## How do the levels of a circular graphene dot scale with its radius, edge type and quantum numbers?

> I know the boundary condition $\psi=M\psi$ for the Dirac equation, but not what fixes $M$. For a round dot with an infinite-mass edge, which limits are simple, what are their first corrections, and where do they cross over?

**Short answer.** In one valley an edge is described by one angle $\theta$, and $E=(\hbar v/R)\,\varepsilon(\theta)$ for each pair of quantum numbers. The infinite-mass edge, $\theta=0$, lies inside a crossover window whose width in $\theta$ scales as $j^{-1/3}$ at large angular momentum $j$.

### What fixes $M$

Let $v\Sigma$ be the current along the outward normal $n$, with $\Sigma^2=1$. If $M$ is Hermitian, $M^2=1$ and $M\Sigma=-\Sigma M$, then $\psi=M\psi$ gives $\langle\Sigma\rangle=\langle M\Sigma M\rangle=-\langle\Sigma\rangle=0$.

Conversely, let $P$ project onto a subspace of half the spinor dimension whose elements all carry zero normal current. Then $P\Sigma P=0$, so $\Sigma$ maps the subspace onto its complement, and $M=2P-1$ has the three properties.

Take one valley, $H=-i\hbar v\,\boldsymbol\sigma\cdot\nabla$, and the tangent $t=\hat z\times n$. The conditions leave

$$M=\cos\theta\,\sigma_t+\sin\theta\,\sigma_z .$$

On a straight edge, let $s$ run along $n$, with the sample at $s<0$. The state $e^{ik\tau+\kappa s}\chi$, with $\tau$ the coordinate along $t$ and $\chi=M\chi$, solves the equation for

$$E=\hbar vk\cos\theta,\qquad \kappa=k\sin\theta>0 .$$

A mass term $+\Delta\sigma_z$ outside, with $\Delta\to\infty$, requires $(i\sigma_n+\sigma_z)\chi=0$, hence $\chi=\sigma_t\chi$ and $\theta=0$. The zigzag cases are $\theta=\pm\pi/2$.

### Dimensional analysis

The massless dot contains only $\hbar v$ and $R$, so $E=\hbar v\,\varepsilon/R$ at every radius: $R$ has no crossover. For $E>0$ the spinor is $(J_m e^{im\varphi},\,iJ_{m+1}e^{i(m+1)\varphi})$ with argument $\varepsilon r/R$. Below, $m\ge0$ and $j=m+\tfrac12$. The edge condition is

$$\frac{J_m(\varepsilon)}{J_{m+1}(\varepsilon)}=\frac{1+\sin\theta}{\cos\theta}.$$

For the first root set $w=\ln(J_m/J_{m+1})$. The Bessel recurrences give

$$w'(x)=\frac{2j}{x}-2\cosh w,\qquad \cosh w(\varepsilon)=\frac1{\cos\theta}. \tag{1}$$

### Regimes of $\theta$ at fixed $m$

- **Near infinite mass.** Since $dw(\varepsilon)/d\theta=1$ at $\theta=0$, equation (1) gives $d\varepsilon/d\theta=-\varepsilon/[2(\varepsilon-j)]$.
- **Near $\theta=\pi/2$.** With $q=\tan(\pi/4-\theta/2)$, the power series of $J_{m+1}/J_m=q$ gives
$$\varepsilon\simeq2(m+1)q\left[1-\frac{m+1}{m+2}q^2\right].$$
- **Near $\theta=-\pi/2$.** The level tends to the first zero $z_m$ of $J_m$. There $J_m'=-J_{m+1}$, so $\varepsilon\simeq z_m-\tfrac12(\theta+\pi/2)$.

### Large $j$, first root

For fixed $0<\theta<\pi/2$, the leading balance in (1) is $\cosh w=j/x$. Inserting its slope, $w'=-1/(j\sin\theta\cos\theta)$ at the edge, yields

$$\varepsilon\simeq\cos\theta\left(j+\frac1{2\sin\theta}\right).$$

This is the straight-edge state with $k=j/R$, plus a curvature correction that diverges as $\theta\to0$.

For small $\theta$, put $x=j+(j/2)^{1/3}t$ and $w=(2/j)^{1/3}W$. Then $W'=-t-W^2$, and the solution matching the regular Bessel function gives

$$-\frac{\mathrm{Ai}'(-t)}{\mathrm{Ai}(-t)}=\Theta,\qquad \Theta=\theta\,(j/2)^{1/3}.$$

- $\Theta\gg1$: $t\simeq-\Theta^2+1/(2\Theta)$, which recovers the edge state.
- $\Theta=0$: $t=a$ = 1.019, so $\varepsilon\simeq j+a\,(j/2)^{1/3}$.
- $\Theta\ll-1$: $t\simeq t_0-1/|\Theta|$, with $t_0$ = 2.338 the first zero of $\mathrm{Ai}(-t)$.

I place the crossover at $\varepsilon=j$, that is $t=0$, where $\Theta$ = 0.729.

The first root from the Bessel functions is compared with the straight-edge level $j\cos\theta$ and the linear expansion about $\theta=-\pi/2$, as functions of $\theta$ at fixed $m$ = 20. The root approaches the straight-edge level towards $\theta=\pi/2$ and the linear expansion towards $\theta=-\pi/2$. Infinite mass, $\theta=0$, lies between these limits, close to the crossover at $\theta\simeq$ 0.336 rad, and neither curve describes the root well there.

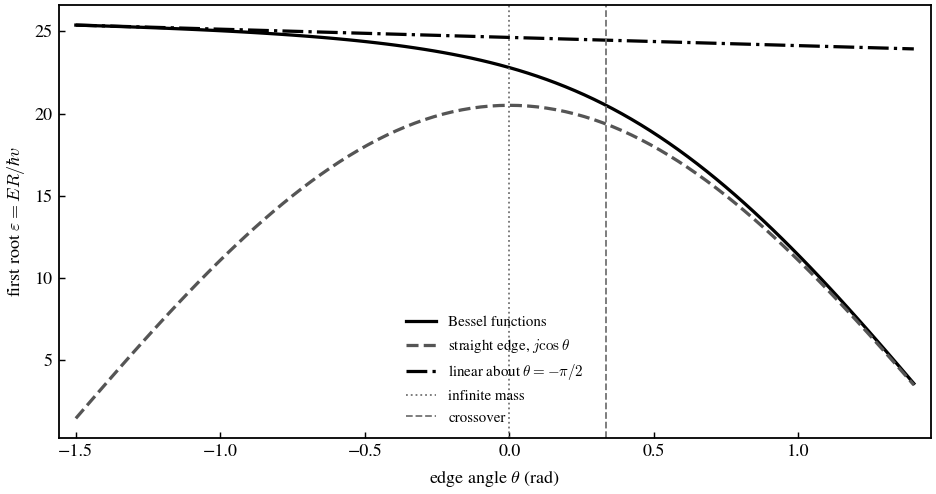

### Large radial number

Let $n=0,1,\dots$ count the roots. Hankel's expansion to order $1/x$, with $\chi=x-j\pi/2$, turns the edge condition into

$$\chi+\frac{j^2+j\cos2\chi}{2x}=\frac\pi4-\frac\theta2+n\pi .$$

Therefore

$$\varepsilon\simeq x_n-\frac{j^2+j\sin\theta}{2x_n},\qquad x_n=\pi\left(n+\frac j2+\frac14\right)-\frac\theta2 .$$

The level spacing tends to $\pi\hbar v/R$. At $\theta=0$ the shift equals one spacing at $x_n=j^2/(2\pi)$, which I use as the crossover scale for $j\gg1$.

### Numbers for an infinite-mass dot

Take $R$ = 50 nm and an assumed velocity $v$ = 10⁶ m/s. The energy unit $\hbar v/R$ is 13.2 meV. First roots at $\theta=0$:

| $m$ | $\varepsilon$ from Bessel functions | $j+a(j/2)^{1/3}$ | $E$ (meV) |
|---|---|---|---|
| 0 | 1.435 | 1.142 | 18.9 |
| 5 | 7.058 | 6.927 | 92.9 |
| 20 | 22.80 | 22.71 | 300 |

- For $m=0$, a small edge angle shifts the level by −10.1 meV per radian.
- For $m$ = 20, the angular crossover lies at $\theta\simeq$ 0.336 rad, and the radial one at $x_n\simeq$ 66.9.
- For that $m$, the classical turning radius $Rj/\varepsilon$ lies 5.04 nm inside the edge. Curvature thus confines the state to a layer even though $\kappa=0$ at $\theta=0$.

Doubling $R$ halves every energy in the table and leaves both crossovers unchanged. These results assume a massless interior, one valley and a uniform, energy-independent $\theta$.